Dear Marta,

Your eddy-current endpoint has to recognise a step in the coil reading when the copper clears, and it has to leave the polish running until then. How does the stopping delay respond if the coil moves back, the permitted false stops become rarer, the readout runs faster, or the readings are averaged? I'll set up one law, then take each change first by reasoning and then by calculation.

THE MODEL

Subtract the known thinning trend from the coil reading and choose the sign so that clearing raises the result. The samples x₁, x₂, … are then independent Gaussians of variance s². Their mean is 0 before clearing and D > 0 from the first sample after it. Both D and s are known. I write d = D/s.

For numbers I assume a step D = 6 mV and a noise s = 6 mV. These belong to a model coil. One sample arrives every τ = 20 ms, and the mean time to a false stop, with copper still present, is set at 20000 s. In samples that interval is G = 1.00 × 10⁶.

Delay is counted in samples, from the first shifted sample to the stop, both included. "Worst-case mean delay" means the mean for the least favourable clearing time and the least favourable earlier record, given that no stop has yet occurred.

THE LAW

Each sample contributes the log-likelihood ratio

ℓₙ = D xₙ/s² − D²/(2s²).

Its mean is −d²/2 before clearing and I = +d²/2 after it. Its variance is d² in both cases. The CUSUM chart starts at W₀ = 0, follows

Wₙ = max(0, Wₙ₋₁ + ℓₙ),

and stops at the first sample T with Wₙ ≥ h, where h > 0.

False stops first. Let E₀ denote the mean without clearing. Define R₀ = 0 and Rₙ = (1 + Rₙ₋₁) exp(ℓₙ). Since E₀[exp(ℓₙ)] = 1, the mean of Rₙ given the past is 1 + Rₙ₋₁, so Rₙ − n is a martingale. Written out, Rₙ is the sum over k = 1, …, n of exp(ℓₖ + … + ℓₙ). When Wₙ > 0, the largest term of this sum is exp(Wₙ). Hence R_T ≥ exp(h) at the stop.

Before the stop, every term is below exp(h), so Rₙ < n exp(h). A single increment of at least h has a fixed positive probability, so the probability of running beyond n samples falls at least geometrically. Optional stopping therefore applies:

E₀[T] = E₀[R_T] ≥ exp(h).

The choice h = ln G meets the requirement of a mean false-stop interval of at least G.

Now the delay. The least favourable record leaves W = 0 at clearing, because a higher W brings the stop forward. From there W is at least as large as the plain sum S of the ℓ values, so the chart stops no later than S reaches h. Wald's identity gives the mean number of samples for S as (h + mean overshoot)/I. Lorden's overshoot inequality, for independent, identically distributed increments with positive mean and finite variance, bounds the mean overshoot by E₁[ℓ²]/I = 2 + d²/2, where E₁ is the mean after clearing. With h = ln G,

worst-case mean delay ≤ (2/d²)(ln G + 2 + d²/2).

For the lower side I use Lorden's theorem. With independent samples, known laws before and after the change, and finite positive I, every stopping rule whose mean false-stop interval is at least G has a worst-case mean delay of at least (1 + o(1)) ln G / I as G → ∞. The two bounds meet in the leading term:

N ≃ 2s² ln G / D² samples, as G → ∞ at fixed d.

This is the optimum, and CUSUM attains it. For your baseline the leading term is 27.6 samples, or 0.553 s.

A CHECK WITHOUT THE ASYMPTOTICS

I also solved the chart as a Markov chain, with W divided into cells of width 0.1, for the baseline d and thresholds h = 7.95 and h = 11.95. At the higher threshold the mean false-stop interval is 9.78 × 10⁵ samples and the mean delay is 24.3 samples. The leading term at that same interval is 27.6 samples, which is larger. Between the two thresholds the delay grows by 2.00 samples per unit of ln G, against 2/d² = 2 from the law. So the slope agrees within 1 percent, while the absolute delay carries a further offset. Below, "the law" means its leading term.

CHANGE 1: THE COIL MOVES BACK

Suppose the larger gap multiplies the step by r = 0.8 and leaves s alone. The chart is retuned to the new step.

Reasoning: a smaller step makes each sample less informative, so the delay rises. The information per sample is quadratic in D, so the rise is steeper than 1/r.

Calculation: the delay is multiplied by 1/r² = 1.56. The law goes from 27.6 to 43.2 samples, an increase of 0.311 s.

CHANGE 2: THE SAME MOVE, BUT NOBODY RETUNES THE CHART

Reasoning: the false-stop interval stays put, because the samples before clearing and the chart are both unchanged. The delay must rise at least as much as in Change 1 to leading order, since the retuned chart attains the optimum for the new step.

Calculation: after clearing, the old ℓ now has mean

μ = D(rD)/s² − D²/(2s²) = d²(r − 1/2),

which is positive for r > 1/2. Wald's identity and the overshoot bound again give a delay of at most (h + constant)/μ. In the other direction, W exceeds the sum S by no more than the depth of the lowest point of S below zero. That depth has a finite mean when the drift is positive and the variance finite, so the delay is at least (h − constant)/μ. Hence the delay is h/μ to leading order.

It remains to replace h by ln G, where G is now the chart's actual false-stop interval. We have ln G ≥ h from the martingale. For the correctly tuned chart, the upper bound on its delay and Lorden's lower bound together give ln G ≤ h(1 + o(1)). So h ≃ ln G, and the delay relative to the baseline is

(d²/2)/μ = 1/(2r − 1) = 1.67.

The law gives 46.1 samples. Compare this with 1/r²: since r² − (2r − 1) = (1 − r)², the untuned factor is the larger one for every r between 1/2 and 1. The loss from forgetting to retune is second order in 1 − r, while the loss from the smaller step itself is first order.

How much of the added delay comes from the smaller step, and how much from forgetting to retune? The plot shows the leading-order delay relative to the baseline against r, with s and G held fixed, and the vertical line marks r = 0.8. Near r = 1 the two curves almost coincide, so nearly all the added delay comes from the smaller step, but the penalty for not retuning widens rapidly as r falls.

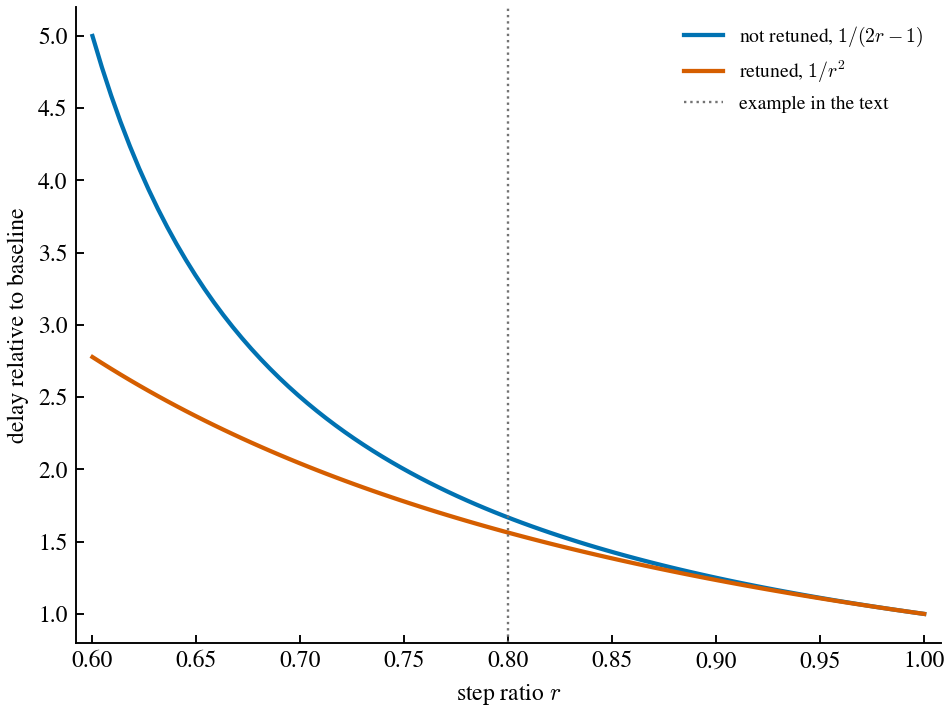

CHANGE 3: FALSE STOPS MUST BE RARER

Let the required false-stop interval grow by a factor of 100, with the coil back in its original place.

Reasoning: the threshold must rise, so the delay rises. But the threshold is a logarithm of the interval, so a factor in the interval becomes an added number of samples.

Calculation: the addition is 2s² ln(100)/D² = 9.21 samples, or 0.184 s. The law rises by a factor of 1.33. In the law the added number of samples is the same whatever interval you start from.

CHANGE 4: THE READOUT RUNS TWICE AS FAST

Keep the false-stop interval fixed in seconds.

Reasoning: if the extra samples are independent and have the same variance, information arrives twice as fast and the delay in seconds falls to nearly half. A small penalty remains, because the same time now contains 2G samples and hence more chances of a false stop.

Calculation: the delay in seconds is multiplied by

ln(2G)/(2 ln G) = 0.525,

which tends to 1/2 as G → ∞. The law falls from 0.553 s to 0.290 s.

The premise about the noise decides this result. If halving τ doubles s², with the samples still independent, the product s²τ is unchanged. The factor is then ln(2G)/ln G, which tends to 1, and the leading gain disappears. What counts in seconds is s²τ/D².

CHANGE 5: FOUR READINGS ARE AVERAGED BEFORE THE CHART SEES THEM

Return to the original readout and feed the chart the means of successive, non-overlapping blocks of four.

Reasoning: the variance falls by four and the time per entry rises by four, so the leading delay in seconds stays the same. As for the sign of any remaining effect, a rule based on block means is also a stopping rule for the original samples. Moustakides' theorem says that, for independent samples with known laws, the CUSUM chart whose mean false-stop interval equals G has the smallest worst-case mean delay among all rules with an interval of at least G. Averaging therefore cannot shorten that delay.

Calculation: there are G/4 blocks in the false-stop interval, so the law gives

4 × 2(s²/4) ln(G/4)/D² = 2s² ln(G/4)/D²

original samples. This looks like a gain of 2s² ln 4/D² = 2.77 samples. But suppose clearing falls on the second sample of a block whose first sample was extremely low. That block leaves the chart at zero, and 3 shifted samples are spent before a fresh block begins. This cost exceeds the apparent gain. The ratio of the two delays still tends to 1 as G → ∞.

CHANGE 6: CAN A FASTER READOUT PAY FOR THE LARGER GAP?

Take the step rD with a retuned chart, and shorten the sampling interval to yτ with independent noise of unchanged variance. Which y restores the original delay in seconds?

Reasoning: the information per sample has fallen by r², so y must be about r². In the leading law it comes out somewhat smaller still, because faster sampling also raises the number of samples in the false-stop interval.

Calculation: equating the two delays in the law gives

y ln(G/y) = r² ln G.

The root between 0 and 1 is y = 0.618, against r² = 0.640. The sampling interval becomes 12.4 ms. The relative difference between y and r² is of order 1/ln G, the same order as the constant terms in the delay bound above. The asymptotic prediction is therefore y → r², and the finite-G root is the solution of the leading law alone.

For a chart tuned to the actual step, then, the delay in seconds is 2s²τ ln G/D² to leading order as G → ∞. The step enters as an inverse square, the noise variance and sampling interval through the product s²τ, and the false-stop requirement through ln G, where G is the required interval in seconds divided by τ.

Yours,
Henrik